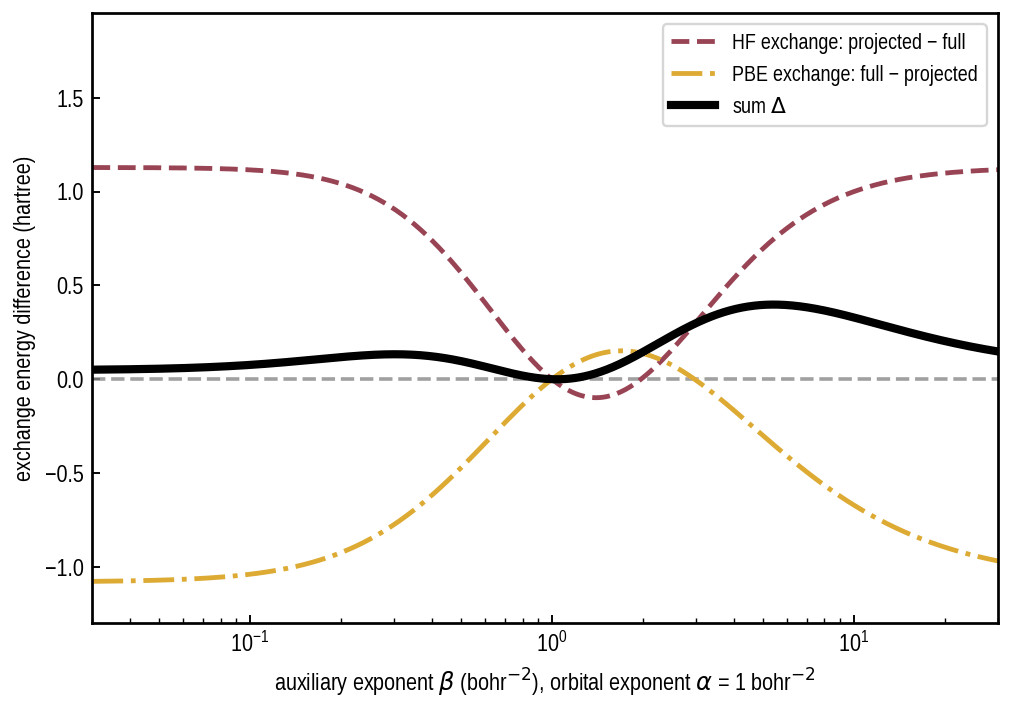

**Exercise.** Two electrons share one normalized s Gaussian of exponent $\alpha$, a fixed model orbital. It is projected onto a single normalized s Gaussian of exponent $\beta$, which then holds $\lambda\le1$ electrons per spin. The curves compare the Hartree-Fock (HF) and PBE exchange energies before and after projection.

At fixed orbital shape, HF exchange varies as $\lambda^2$. Suppose PBE exchange varies as $\lambda^q$ over a limited range below $\lambda=1$. Estimate $q$ from the figure, without evaluating an overlap or a PBE integral. Use the point away from $\beta=\alpha$ where the dashed red curve is zero.

**Solution.** At fixed occupation, changing $\beta$ only rescales lengths by $\beta^{-1/2}$, so both exchange energies scale as $\sqrt\beta$. With $\beta$ in bohr$^{-2}$ and $\alpha=1$,

$$\frac{E^{\rm HF}_{\rm proj}}{E^{\rm HF}_{\rm full}}=\sqrt\beta\,\lambda^2,\qquad r=\frac{E^{\rm PBE}_{\rm proj}}{E^{\rm PBE}_{\rm full}}=\sqrt\beta\,\lambda^q .$$

The red curve returns to zero near $\beta=2.0$. There $\sqrt\beta\,\lambda^2=1$, so $\lambda=\beta^{-1/4}\approx0.84$: the contraction of the orbital exactly offsets the lost charge.

For $r$ we need the full PBE energy. At the far left the projected exchange has almost vanished, so the yellow plateau gives $E^{\rm PBE}_{\rm full}\approx-1.08$ hartree. At $\beta\approx2.0$ yellow meets black at about $0.14$ hartree, hence

$$r\approx\frac{1.08+0.14}{1.08}\approx1.13 .$$

Inserting $\lambda=\beta^{-1/4}$ into $r$ gives

$$q=2-\frac{4\ln r}{\ln\beta}\approx2-\frac{4(0.122)}{0.693}\approx1.3 .$$

A reading error of $0.01$ hartree in the yellow curve shifts $q$ by about $0.05$. The result is therefore clearly below 2, but not distinguishable from the $4/3$ of local-density exchange.

This mismatch in exponents explains the black curve here. Fractional occupation weakens PBE exchange less than HF exchange, so the PBE correction creates an error at a point where the uncorrected HF error is zero.